# Larkin–Pikin criterion: limits and scaling

## Eliminating the strain

Take a scalar order parameter $\phi$ in an isotropic solid of volume $V$ at zero pressure, with bulk modulus $K>0$, shear modulus $\mu>0$, strain $u_{ij}$ and dilation $u=u_{ii}$:

$$F=\int d^3r\left[\tfrac r2\phi^2+\tfrac c2(\nabla\phi)^2+b\phi^4+\lambda\phi^2u+\tfrac K2u^2+\mu\left(u_{ij}-\tfrac13u\delta_{ij}\right)^2\right].$$

Uniform dilation has stiffness $K$, longitudinal phonons ($q\ne0$) have $M=K+4\mu/3$, and transverse phonons decouple. Integrating these out, then adding and subtracting the $q=0$ term in the phonon sum, leaves

$$-\frac{\lambda^2}{2M}\int\phi^4-\frac{\lambda^2}{2\kappa V}\left(\int\phi^2\right)^2,\qquad\frac1\kappa=\frac1K-\frac1M .$$

The local term defines a reference system with quartic coefficient $b-\lambda^2/2M$, taken positive, and free energy density $f_0(t)$. Here $r=r_c+at$ and $t=T/T_c-1$ vanishes at its critical point. Dilation shifts $r$ by $2\lambda u$, so $g\equiv2\lambda/a=-d\ln T_c/d\ln V$.

## Criterion

The infinite-range term equals $\min_s\left(V\kappa s^2/2+\lambda s\int\phi^2\right)$. For $V\to\infty$, with $x=t+gs$,

$$f(t)=\min_x\left[f_0(x)+\frac{\kappa(x-t)^2}{2g^2}\right].$$

For $|x|\ll1$ the reference heat capacity per volume is $C=-f_0''/T_c$. The bracket loses convexity, making the transition first order, once

$$\frac{C}{T_c}\left(\frac{dT_c}{d\ln V}\right)^2>\kappa .$$

A mean-field step $C=\Delta C$ sets a finite threshold. A divergent $C$ meets the criterion for any $g\neq0$.

## Dimensional analysis

As a model, keep the singular part of $f_0$, with $C=A|x|^{-\alpha}$, $0<\alpha<1$, and equal amplitudes on both sides. Since $AT_c$ and $\kappa$ are energy densities, minimisation involves one dimensionless coupling:

$$t=x-\frac{\epsilon\,\mathrm{sgn}(x)|x|^{1-\alpha}}{1-\alpha},\qquad\epsilon=\frac{g^2AT_c}{\kappa}.$$

By symmetry $x$ jumps at $t=0$ between $\pm x_0$, where

$$x_0=\left(\frac{\epsilon}{1-\alpha}\right)^{1/\alpha}.$$

The entropy density $S=-f_0'/T_c$ gives the latent heat $L=2\kappa x_0/g^2$. The dilation $u=-gf_0'/K$ jumps by $\Delta u=gL/K$. The spinodals, $dt/dx=0$, lie at $|x|=\epsilon^{1/\alpha}$ and are separated by $\Delta T=2\alpha T_c\epsilon^{1/\alpha}/(1-\alpha)$.

## Limits and crossovers

**Shear.** With $m=M/K-1=\tfrac43\mu/K$, expanding $1/\kappa$ on either side of the crossover $m=1$ gives

$$\frac K\kappa\simeqm(1-m)\quad(\mu\ll K),\qquad\frac K\kappa\simeq1-\frac1m\quad(\mu\gg K).$$

At fixed $K$, $g$ and $AT_c$, $x_0$ vanishes as $\mu^{1/\alpha}$ in the fluid limit and saturates at large $\mu$.

**Coupling and exponent.** At fixed $AT_c$, $L\propto\epsilon^{1/\alpha-1}$. For small $\alpha$,

$$\ln x_0=\frac{\ln\epsilon}{\alpha}+1+\frac\alpha2+O(\alpha^2),$$

so the jump is exponentially small for $\epsilon<1$. Increasing $\epsilon$ or $\alpha$ brings $x_0$ to unity at $\epsilon=1-\alpha$, outside the premise $|x|\ll1$.

**Temperature.** The heat capacity at constant pressure is

$$C_P=\frac{dS}{dt}=\frac{A|x|^{-\alpha}}{1-\epsilon|x|^{-\alpha}}.$$

For $y=\epsilon|t|^{-\alpha}\ll1$, iteration gives $x\simeq t[1+y/(1-\alpha)]$ and

$$C_P\simeq A|t|^{-\alpha}\left[1+\frac{1-2\alpha}{1-\alpha}\,y\right].$$

For $|t|\ll\alpha x_0$, instead, $|x|\simeq x_0+|t|/\alpha$ and the peak is finite:

$$C_P\simeq\frac{A(1-\alpha)}{\epsilon\alpha}\left[1-\frac{|t|}{\alpha x_0}\right].$$

The crossover scales as $|t|\sim\epsilon^{1/\alpha}$.

**Size.** At $t=0$ the barrier per volume between the minima is $\Delta f=\alpha\kappa x_0^2/[2(2-\alpha)g^2]$. A sharp jump requires $V\gg V_*=k_BT_c/\Delta f$.

## A model of β-brass type

For a model ordering alloy, assume $T_c$ = 700 K, $K$ = 100 GPa, $\mu$ = 30 GPa, $A$ = 2 J/(cm³ K), $g$ = 2 and $\alpha$ = 0.1.

| Quantity | Model value |
|---|---|
| $\kappa$ | 350 GPa |
| $\epsilon$ | 0.0160 |
| $x_0$ | 3.2 × 10⁻¹⁸ |
| $\Delta T$ | 1.7 × 10⁻¹⁶ K |
| $L$ | 5.5 × 10⁻⁷ J/m³ |
| $\Delta u$ | 1.1 × 10⁻¹⁷ |
| $V_*^{1/3}$ | 75 m |

Doubling $g$ multiplies $x_0$ by $2^{2/\alpha}$ = 1.0 × 10⁶, so these values depend steeply on the assumptions. At $t$ = 0.0001 the leading correction to $C_P$ is 3.6%. A sample of 1 cm³ has $V/V_*$ = 2.4 × 10⁻¹²: its barrier lies far below $k_BT_c$, and the model's jump is unobservable.

The heat capacity $C_P$ of this model for $V\to\infty$ is plotted against $|t|$ at $\epsilon$ = 0.0160 and $\alpha$ = 0.1, together with the reference power law and its leading correction in $y$. As $|t|$ falls, the full result rises gradually above the power law and then levels off at the finite peak of 1100 J/(cm³ K), which the expansion misses. The peak is approached only below the crossover $|t|\sim\epsilon^{1/\alpha}$ = 1.1 × 10⁻¹⁸, so at any accessible $|t|$ the transition looks continuous.

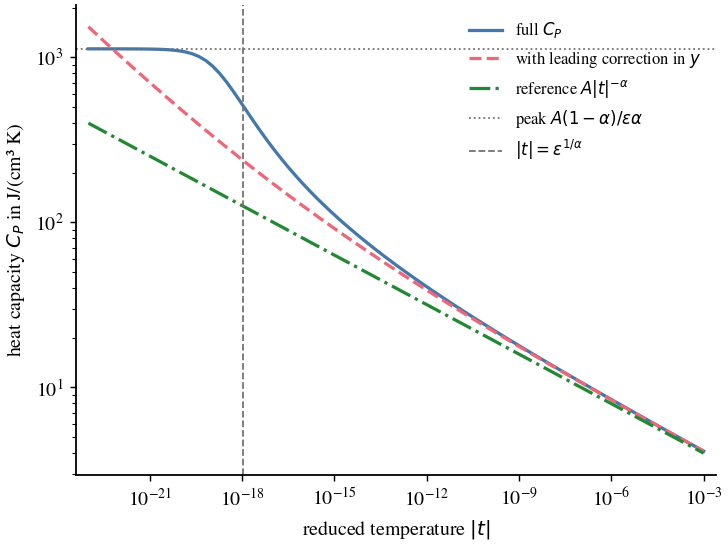

